Dear colleague,

Take your double-gate fin with source and drain at the same voltage and the gate at threshold. If one thing about it is changed, how does the charge belonging to the drain respond to a small step of the drain voltage, or of the source voltage? One rule answers most of this: the two responses are one third and one sixth of the channel capacitance. I derive the rule, predict five changes by reasoning, and then calculate them.

## The model fin

The fin is n-channel, undoped and of uniform cross-section, with its two gates tied together. Its height is $H=$ 50 nm and its gate length $L=$ 100 nm. The gate insulator is 2 nm thick, with an assumed relative permittivity of 4. The temperature is 300 K. All capacitances below are those of this model.

Position $x$ runs from the source, $x=0$, to the drain, $x=L$. $V(x)$ is the electron quasi-Fermi potential expressed as a voltage, with $V(0)=V_S$ and $V(L)=V_D$. $Q$ is the magnitude of the mobile charge per unit area of one side face, summed through the fin thickness. It therefore contains the charge induced by both gates.

The premises are:

- a gradual channel, in which $Q$ depends locally on $V_G-V$;
- drift-diffusion transport without generation or recombination;
- quasi-static operation, in which the charge profile is the stationary one for the instantaneous voltages;
- no parasitic capacitance or contact resistance.

For the charge law I also take a flat potential $\psi$ across the fin and Boltzmann statistics. With $\phi_t=k_BT/e$ and $C_{ox}$ the insulator capacitance per area of one gate,

$$Q=Q_0e^{(\psi-V)/\phi_t},\qquad Q=2C_{ox}(V_G-V_{FB}-\psi).$$

Here $V_{FB}$ is the flat-band voltage and $Q_0$ is the charge at $\psi=V$. Eliminating $\psi$ gives

$$V_G-V_{FB}-V=\frac{Q}{2C_{ox}}+\phi_t\ln\frac{Q}{Q_0}.$$

Differentiate at fixed $V_G$ and write $q=Q/(2C_{ox}\phi_t)$. The total channel capacitance is then

$$C_{ch}\equiv-HL\frac{dQ}{dV}=C_I\frac{q}{1+q},\qquad C_I=2C_{ox}HL.$$

This is the insulator capacitance $C_I$ in series with the charge capacitance $HLQ/\phi_t$. I define threshold as the point where the two are equal, $q=1$. There $C_{ch}=C_I/2=$ 0.0885 fF.

## Which charge belongs to the drain?

Let the mobility $\mu(x)$ depend on position for the moment; one of the changes will need this. The conventional current flowing from drain to source inside the channel, and the continuity equation, are

$$I=H\mu Q\frac{\partial V}{\partial x},\qquad \frac{\partial I}{\partial x}=-H\frac{\partial Q}{\partial t}.$$

Integrating continuity from $x$ to the drain gives

$$I(x)=I_D+H\int_x^L\frac{\partial Q}{\partial t}\,dx'.$$

Divide by $\mu(x)$, integrate over the channel and exchange the order of the double integral. With

$$u(x)=\frac{\int_0^x dx'/\mu(x')}{\int_0^L dx'/\mu(x')},$$

the result is

$$I_D=\frac{H\int_{V_S}^{V_D}Q\,dV}{\int_0^Ldx/\mu}-\frac{d}{dt}\left[H\int_0^L uQ\,dx\right].$$

The first term is the stationary current at the instantaneous voltages. The bracket is the drain-charge magnitude $Q_D$. The drain's signed charge is $-Q_D$, because the carriers are electrons. For uniform mobility $u=x/L$, so charge is assigned to the drain in proportion to its distance from the source.

## One third and one sixth

At $V_D=V_S$ the charge is uniform along the channel. Raise $V_D$ by a small $\delta$, with $V_S$ and $V_G$ fixed. The stationary current is independent of $x$, so to first order $\mu\,dv/dx$ is constant, where $v$ is the change in $V$. Hence $v=\delta\,u(x)$. Raising $V_S$ instead gives $v=\delta\,[1-u(x)]$.

The local charge changes by $(dQ/dV)v$. Weighting it by $u$ and writing $s=x/L$,

$$-\frac{\partial Q_D}{\partial V_D}=C_{ch}\int_0^1u^2\,ds,\qquad
-\frac{\partial Q_D}{\partial V_S}=C_{ch}\int_0^1u(1-u)\,ds.$$

For uniform mobility $u=s$, and therefore

$$\boxed{-\frac{\partial Q_D}{\partial V_D}=\frac{C_{ch}}{3},\qquad-\frac{\partial Q_D}{\partial V_S}=\frac{C_{ch}}{6}}$$

The inversion level enters through $C_{ch}$ and leaves the fractions alone. At threshold your fin has a drain response of 0.0295 fF and a source response of 0.0148 fF.

## The question

Starting from this state each time, and keeping $V_D=V_S$, make one change:

1. Lengthen the gate from 100 nm to 200 nm.
2. Raise the gate voltage by 50 mV.
3. Lower the gate voltage by 50 mV.
4. Thin the insulator from 2 nm to 1 nm, at unchanged $V_G$, $V_{FB}$ and $Q_0$.
5. Lower the mobility in the drain half of the channel by a factor of 2, leaving the source half as it was.

What happens to each response, and to their ratio?

## Prediction by reasoning

**Longer gate.** The charge per area stays the same while the area doubles. Both responses double, and their ratio remains 2.

**Gate voltage up or down.** Mobility remains uniform, so both responses follow $C_{ch}$ and the ratio remains 2. More gate voltage means more charge, hence a larger $C_{ch}$. The growth cannot reach a factor of 2, because $C_{ch}$ starts at $C_I/2$ and stays below $C_I$.

The charge law gives the logarithmic slope

$$\phi_t\frac{d\ln C_{ch}}{dV_G}=\frac{1}{(1+q)^2}.$$

It is $1/4$ at threshold, smaller above and larger below. The downward step must therefore change $C_{ch}$ by a larger factor than the equal upward step.

**Thinner insulator.** Halving the thickness doubles $C_{ox}$. At the old charge, the voltage across the insulator would be halved, so $Q$ must rise to satisfy the charge law at the same $V_G$. Doubling $Q$ would restore the insulator voltage and also raise the logarithmic term, which is too much. So $Q$ rises by less than a factor of 2. One series capacitance doubles and the other rises by less than that: $C_{ch}$ grows by a factor between 1 and 2. Both responses share this factor, and the ratio remains 2.

**Slower drain half.** The equilibrium charge law contains no mobility, so $C_{ch}$ is unchanged. This time the fractions move. More of a drain step now falls across the drain half, so $u$ is smaller at every interior point. The drain response, an integral of $u^2$, must fall.

The source response needs a symmetry argument. Let $p$ be the value of $u$ at mid-channel. Exchanging the two mobilities replaces $p$ by $1-p$ and leaves $\int u(1-u)\,ds$ unchanged. This integral is also a concave function of $p$, because $u$ is linear in $p$. Its maximum is therefore at $p=1/2$, the uniform channel. The source response falls too, but its change has no first-order term in $p-1/2$.

The size is bounded as well. In the limit $p\to0$, $u$ vanishes in the source half and rises linearly from 0 to 1 in the drain half. The fractions are then $1/6$ and $1/12$, half their uniform values. Neither response can lose more than half.

## Prediction by calculation

**Longer gate.** The factor is the length ratio, 2.

**Gate voltage.** Subtracting the charge law at threshold from that at the shifted gate voltage gives

$$q+\ln q=1+\frac{\Delta V_G}{\phi_t},\qquad q=W_0\!\left(e^{1+\Delta V_G/\phi_t}\right),$$

where $W_0$ is the principal Lambert function. With $\phi_t=$ 25.9 mV, the upward step gives $q=$ 2.16 and the downward step $q=$ 0.293. The capacitance factor relative to threshold is $2q/(1+q)$: 1.37 upward and 0.453 downward.

**Thinner insulator.** Let $k=$ 2 be the ratio of new to old $C_{ox}$, and define $q$ with the new one. Fixed $V_G$ then requires

$$q+\ln q=1-\ln k,\qquad q=W_0(e/k).$$

This gives $q=$ 0.685. The charge itself has risen by the factor $kq=$ 1.37, and $C_{ch}$ by $2kq/(1+q)=$ 1.63. Since $q<1$, the fin now lies below its new threshold, although it holds more charge than before.

**Slower drain half.** If the mobility there is divided by $r$, the two halves have resistances in the ratio $1:r$, so $p=1/(1+r)$. The profile is $u=2sp$ in the source half and $u=1-2(1-p)(1-s)$ in the drain half. Integration gives

$$\int_0^1u^2\,ds=\frac{1+p+2p^2}{6},\qquad
\int_0^1u(1-u)\,ds=\frac{1+4p-4p^2}{12}.$$

At $p=1/2$ these return $1/3$ and $1/6$. For your change they are 0.259 and 0.157. The drain response falls by 22.2 percent, the source response by 5.56 percent.

How would the two responses change if the mobility in the drain half were divided by a factor other than yours? The plot shows each response relative to its value for uniform mobility, against $r$, with the fin at threshold, $V_D=V_S$ and the source half unchanged; $r<1$ means a faster drain half. The drain response falls steadily as $r$ grows, while the source response peaks at $r=1$ and falls equally for $r$ and $1/r$; for a very slow drain half both approach half their uniform values.

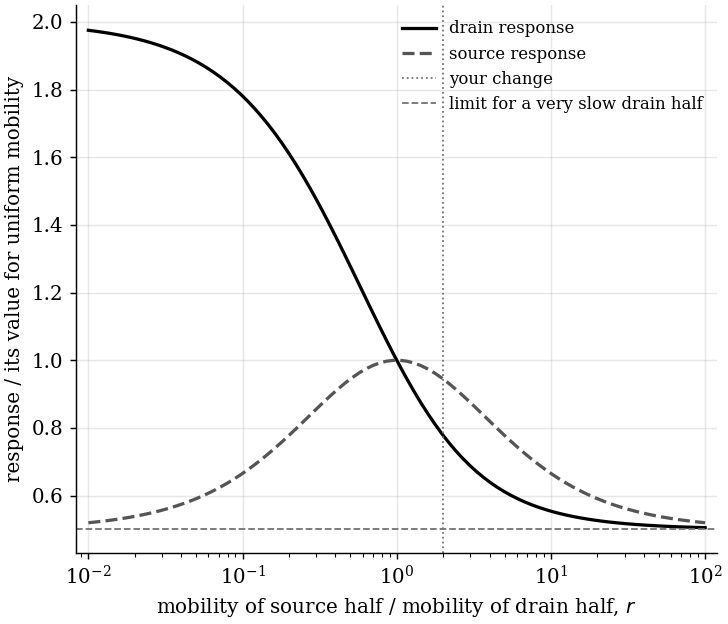

All capacitances in the table are in fF.

| State | $C_{ch}$ | $-\partial Q_D/\partial V_D$ | $-\partial Q_D/\partial V_S$ | Ratio |
|---|---:|---:|---:|---:|
| Threshold, unchanged | 0.0885 | 0.0295 | 0.0148 | 2 |
| Longer gate | 0.177 | 0.0590 | 0.0295 | 2 |
| Gate voltage raised | 0.121 | 0.0404 | 0.0202 | 2 |
| Gate voltage lowered | 0.0401 | 0.0134 | 0.00669 | 2 |
| Thinner insulator | 0.144 | 0.0480 | 0.0240 | 2 |
| Slower drain half | 0.0885 | 0.0230 | 0.0139 | 1.65 |

The ratio column separates the two kinds of change. The first four alter how much charge the channel exchanges per volt, and scale both responses together. The fifth alters how a voltage step is distributed along the channel, and with it the share of charge assigned to the drain. Within these premises, a ratio other than 2 at $V_D=V_S$ means that the mobility is not uniform along the channel.